\section*{Question: at what size does an island get its second layer when atoms can hardly step down?}

I am modelling the first monolayers of a metal seed layer for a wiring line, grown on a (111) face. One-layer islands form early, and their density then stays fixed. An atom that lands on top of an island moves about quickly but rarely gets over the edge. Two atoms that meet on top form a stable dimer, so the critical nucleus is $i=1$.

I want the island radius at which the next layer nucleates. I have seen an argument that gives a seventh root by treating the atoms on top as if they had no positions. Where does the seventh root come from, and does the diffusion equation for the atoms give the same prefactor?

\section*{Answer}

Both routes give the same radius, prefactor included:
\begin{equation}
R_c=\left(\frac{7D'}{\pi^3FN}\right)^{1/7}
=\left(\frac{7D}{\pi^3FLN}\right)^{1/7},\qquad L=\frac{D}{D'} .
\end{equation}
The first derivation below follows the number of atoms on the island and ignores where they are. The second solves for their positions.

\subsection*{Conventions and the common model}

The unit of length is the square root of the area per surface site, so one site has unit area. $F$ is the number of atoms landing per site and unit time, and $N$ is the number of islands per site. $D$ is the diffusion coefficient on top of an island, defined by the current $-D\nabla n$ for an adatom density $n$. The descent coefficient $D'$ is defined by the loss $D'n$ per unit length of edge. In these units $D$, $D'$ and $F$ are all numbers per second, and $L$ is a length.

The islands are circular discs. Each collects the atoms landing on an area $1/N$, including those that land on top and descend later. Nothing evaporates, and storage of mobile atoms is neglected in the growth law. The island area therefore grows as
\begin{equation}
\frac{d(\pi R^2)}{dt}=\frac{F}{N},\qquad
\frac{dR}{dt}=\frac{F}{2\pi NR},
\end{equation}
starting from $R=0$ at $t=0$.

Let $\omega(R)$ be the rate at which a dimer forms on a bare island of radius $R$. The critical radius is defined by
\begin{equation}
\int_0^{t_c}\omega\,dt=1,\qquad R_c=R(t_c).
\end{equation}

\subsection*{First derivation: counting atoms in time}

\textbf{Arrival and departure.} Atoms land on the island at the rate
\begin{equation}
\Lambda=\pi R^2F .
\end{equation}
Suppose one atom is on top and explores the disc many times before it leaves. Its probability density is then uniform, $1/(\pi R^2)$. The edge has length $2\pi R$, so the atom departs at the rate
\begin{equation}
\kappa=D'\,\frac{2\pi R}{\pi R^2}=\frac{2D'}{R}.
\end{equation}

\textbf{A chain with two live states.} Let $P_0$ and $P_1$ be the probabilities that the island is still without a dimer and carries zero or one adatom. Assume that a second atom, once landed, meets the first before either leaves. Its arrival then ends the bare state, and
\begin{equation}
\dot P_0=-\Lambda P_0+\kappa P_1,\qquad
\dot P_1=\Lambda P_0-(\Lambda+\kappa)P_1 .
\end{equation}
At fixed $R$ the solutions decay as $e^{-st}$, with $s$ given by
\begin{equation}
s^2-(2\Lambda+\kappa)s+\Lambda^2=0,\qquad
s_\pm=\frac{2\Lambda+\kappa\pm\sqrt{\kappa^2+4\Lambda\kappa}}{2}.
\end{equation}
For an island that starts empty, the survival probability $S=P_0+P_1$ obeys $S(0)=1$ and $\dot S(0)=-\Lambda P_1(0)=0$. Hence
\begin{equation}
S(t)=\frac{s_+e^{-s_-t}-s_-e^{-s_+t}}{s_+-s_-}.
\end{equation}

\textbf{The slow rate.} When $\Lambda\ll\kappa$, the root $s_+$ tends to $\kappa$, and expansion of the square root gives
\begin{equation}
s_-=\frac{\Lambda^2}{\kappa}\left(1-\frac{2\Lambda}{\kappa}+\cdots\right).
\end{equation}
The weight of the slow term tends to one and that of the fast term to zero. The island therefore loses its bare state at the rate
\begin{equation}
\omega=\frac{\Lambda^2}{\kappa}
=\frac{(\pi R^2F)^2R}{2D'}
=\frac{\pi^2F^2R^5}{2D'} .
\end{equation}
This has a direct reading: atoms arrive at the rate $\Lambda$, and each finds a predecessor on top with probability $\Lambda/\kappa$.

\textbf{Growth.} Let $R$ change slowly on the time scale $1/\kappa$. Then $\dot S=-\omega S$ holds with the current value of $R$. Changing the variable from $t$ to $R$ gives
\begin{equation}
\frac{d\ln S}{dR}=-\frac{\omega}{dR/dt}
=-\frac{\pi^2F^2R^5}{2D'}\,\frac{2\pi NR}{F}
=-\frac{\pi^3FN}{D'}R^6 .
\end{equation}
Integration from zero radius yields
\begin{equation}
S(R)=\exp\left(-\frac{\pi^3FN}{7D'}R^7\right)
=\exp\left[-\left(\frac{R}{R_c}\right)^7\right].
\end{equation}
The cumulative rate is one where $S=1/e$, which gives the stated $R_c$. The seventh power is now accounted for: two arrivals supply $R^4$, the residence time supplies $R$, the time spent per unit of radius supplies another $R$, and the integration adds the last power.

\subsection*{Second derivation: the diffusion field of one atom and of a pair}

\textbf{One atom.} Hold $R$ fixed and write $A=\pi R^2$. Let $n_1(\mathbf x)$ be the probability density for a single adatom at $\mathbf x$. To first order in $F$ the island is otherwise empty, and the steady density obeys
\begin{equation}
D\nabla^2n_1+F=0,\qquad
-D\left.\frac{\partial n_1}{\partial r}\right|_{R}=D'n_1(R).
\end{equation}
The solution that is regular at the centre is
\begin{equation}
n_1(r)=F\left(\frac{R^2-r^2}{4D}+\frac{R}{2D'}\right).
\end{equation}
Its integral over the disc is
\begin{equation}
\int n_1\,d^2x=\frac{\pi FR^3}{2D'}\left(1+\frac{R}{4L}\right).
\end{equation}

\textbf{Two atoms.} Let $n_2(\mathbf x,\mathbf y)$ be the density for one adatom at $\mathbf x$ and another at $\mathbf y$. Each pair is counted twice when both positions run over the disc. A pair reacts when its separation falls to the contact distance $s$. Outside contact, to second order in $F$,
\begin{equation}
D(\nabla_x^2+\nabla_y^2)n_2+F\left[n_1(\mathbf x)+n_1(\mathbf y)\right]=0 ,
\end{equation}
with $n_2=0$ at $|\mathbf x-\mathbf y|=s$ and the edge condition of the single atom for each position. An atom that lands within $s$ of another reacts at once.

The total rate at which pairs are made, direct hits included, is
\begin{equation}
Q=\frac12\iint F\left[n_1(\mathbf x)+n_1(\mathbf y)\right]d^2x\,d^2y
=FA\int n_1\,d^2x .
\end{equation}
In the steady state every pair made either reacts or loses a member over the edge. With $E$ for the edge loss, conservation gives
\begin{equation}
\omega=Q-E,\qquad
E=D'\oint d\ell_x\int d^2y\,n_2 .
\end{equation}

\textbf{The fraction of pairs lost over the edge vanishes for large $L$.} Put $q=n_2/Q$. The one-atom solution lies between $FR/(2D')$ and $(1+R/2L)$ times that value. The source in the equation for $q$ is thus at most $(1+R/2L)\,2/A^2$. Compare $q$ with the solution $q_0$ of
\begin{equation}
D(\nabla_x^2+\nabla_y^2)q_0=-\frac{2}{A^2},
\end{equation}
with $q_0=0$ at contact and no current through the edge. This solution is finite, because contact absorbs pairs even when the edge reflects them. By the maximum principle $q\le(1+R/2L)\,q_0$. Measuring all lengths in units of $R$ shows that $q_0$ equals $R^2/(DA^2)$ times a function of scaled positions and of $s/R$. Inserting this bound in $E$ gives
\begin{equation}
\frac{E}{Q}\le\left(1+\frac{R}{2L}\right)\frac{R}{L}\,h\!\left(\frac sR\right),
\end{equation}
with a finite function $h$. At fixed $R$ and $s$ the right side tends to zero as $L$ grows. In this limit $\omega/Q$ tends to one, and the one-atom integral gives
\begin{equation}
\omega=\pi R^2F\,\frac{\pi FR^3}{2D'}
=\frac{\pi^2F^2R^5}{2D'} .
\end{equation}
Neither a residence time nor a uniform density was put in. Both follow from the boundary value problem.

\textbf{Accumulation in coverage.} Let $\theta=Ft$ be the deposited amount in monolayers. The growth law gives $\theta=\pi NR^2$. The cumulative number of nucleation events at the bare-island rate is
\begin{equation}
M(\theta)=\int_0^\theta\frac{\omega}{F}\,d\theta'
=\frac{\pi^2F}{2D'(\pi N)^{5/2}}\int_0^\theta\theta'^{5/2}d\theta'
=\frac{\pi^2F}{7D'(\pi N)^{5/2}}\,\theta^{7/2}.
\end{equation}
Setting $M=1$ gives the critical coverage
\begin{equation}
\theta_c=\left(\frac{7D'}{\pi^2F}\right)^{2/7}(\pi N)^{5/7}.
\end{equation}
With $R_c=(\theta_c/\pi N)^{1/2}$ this becomes
\begin{equation}
R_c^7=\frac{7D'(\pi N)^{5/2}}{\pi^2F}\,(\pi N)^{-7/2}
=\frac{7D'}{\pi^3FN},
\end{equation}
in agreement with the first derivation.

\subsection*{What each route assumes}

\textbf{Both routes} use circular islands of fixed density with equal capture areas, stable dimers, and the growth law above. Both also need low occupation, $\Lambda/\kappa\ll1$. This ratio grows as $R^3$, so its largest value up to $R_c$ is the one at $R_c$:
\begin{equation}
\frac{\Lambda}{\kappa}=\frac{\pi FR_c^3}{2D'}=\frac{7}{2\pi\theta_cR_c^2}.
\end{equation}
Both treat $R$ as constant during an adatom's stay. The relative growth in that time is
\begin{equation}
\frac{1}{\kappa R}\frac{dR}{dt}=\frac{F}{4\pi NRD'} ,
\end{equation}
which must be small. It falls as $1/R$. Radii below one lattice unit contribute a part $R_c^{-7}$ of the cumulative rate.

\textbf{The first route} assumes in addition that a single atom is spread uniformly over the disc and that two atoms meet before either leaves. The second route tests the former: dividing $\int n_1\,d^2x$ by the arrival rate $FA$ gives the mean stay
\begin{equation}
\tau=\frac{R}{2D'}+\frac{R^2}{8D}=\frac1\kappa\left(1+\frac{R}{4L}\right).
\end{equation}
Uniform spreading thus needs $L\gg R$.

\textbf{The second route} assumes continuous diffusion, an expansion in $F$, and a steady state at each $R$. It derives the certain meeting as a limit of large $L$ at fixed $R/s$.

How large must $L$ be? A solvable comparison holds one atom at the centre and lets the other diffuse. Let $\phi(r)$ be the probability that the moving atom leaves the disc before contact. It obeys $\nabla^2\phi=0$ with $\phi(s)=0$ and $D\phi'(R)=D'[1-\phi(R)]$, so
\begin{equation}
\phi(r)=\frac{\ln(r/s)}{L/R+\ln(R/s)} .
\end{equation}
Averaging over a uniform landing position, with $\phi=0$ inside contact, gives
\begin{equation}
\bar\phi=\frac{\ln(R/s)-\frac12+s^2/(2R^2)}{L/R+\ln(R/s)} .
\end{equation}
For $R\gg s$ this is small when $L\gg R\ln(R/s)$. In this comparison the meeting condition is therefore stronger than $L\gg R$ by a logarithm.

\subsection*{Numbers for a model seed layer}

Take a flux of 0.01 per site and second. The remaining parameters are assumed and describe a model, not a particular metal: $N=$ 10⁻⁴ islands per site, $D=$ 10⁹ per second, $D'=$ 10⁵ per second, a length unit of 0.27 nm, and a contact distance of 1 length unit. Then $L=$ 1.00 × 10⁴ length units, and the second layer nucleates near
\[
R_c=\text{30.1}\ \text{length units},
\]
or 8.14 nm. The coverage at that point is 0.285 monolayers. The conditions can be checked term by term:

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\
\hline
$\Lambda/\kappa$ at $R_c$ & 0.0043 \\
$R_c/(4L)$ & 7.5 × 10⁻⁴ \\
$\bar\phi$ at $R_c$ & 0.0087 \\
Relative growth during one stay, at $R=1$ & 8.0 × 10⁻⁵ \\
\end{tabular}
\end{center}

All four are below one hundredth. The survival law also gives the spread between islands. One tenth of them have nucleated by $R=$ 21.9, half by 28.6, and nine tenths by 33.9 length units.

How sharply does the second layer set in as an island grows, and how far does a tenfold larger $L$ shift the onset? The plot shows the survival law $S(R)$ for $L=$ 1 × 10⁴ and $L=$ 1 × 10⁵ length units, with $D=$ 10⁹ per second, $F=$ 0.01 per site and second and $N=$ 10⁻⁴ islands per site held fixed. Each curve stays near one for small islands and then falls steeply through $1/e$ at its critical radius, which moves from 30.1 down to 21.7 length units at the larger $L$.

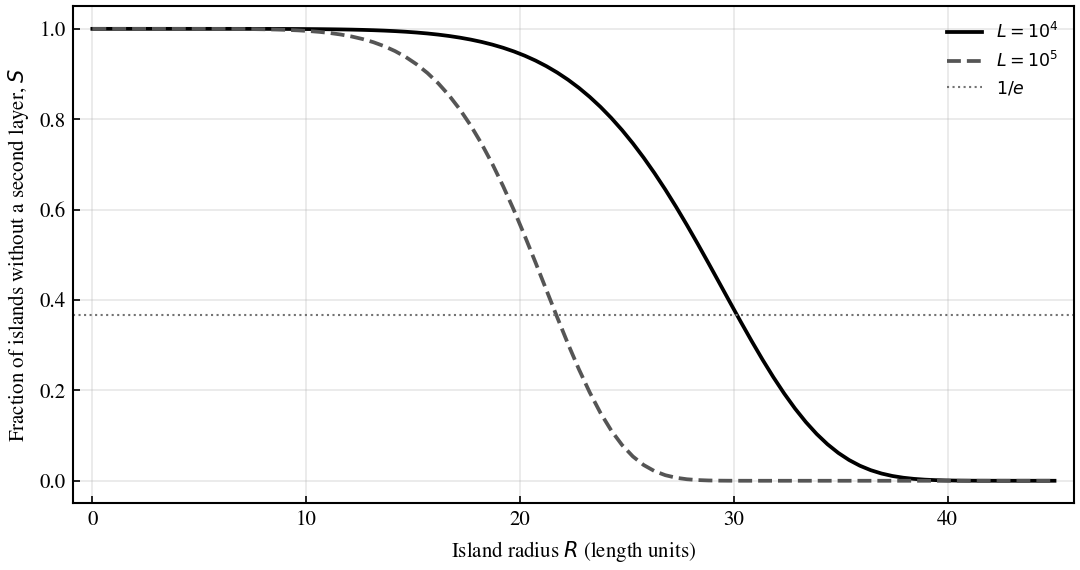

To connect $L$ with a barrier, assume $D'/D=e^{-\Delta E/k_BT}$ in lattice units, where $\Delta E$ is the extra barrier at the edge. At 300 K the model value of $L$ then corresponds to $\Delta E=$ 0.238 eV. At fixed $D$, $F$ and $N$,
\begin{equation}
R_c\propto L^{-1/7}=e^{-\Delta E/(7k_BT)} .
\end{equation}
A tenfold larger $L$ therefore divides the critical radius by 1.39. Read backwards, the result is
\begin{equation}
D'=\frac{\pi^3FN}{7}R_c^7 ,
\end{equation}
so an overestimate of $R_c$ by a factor of two raises the inferred descent coefficient by a factor of $2^7$.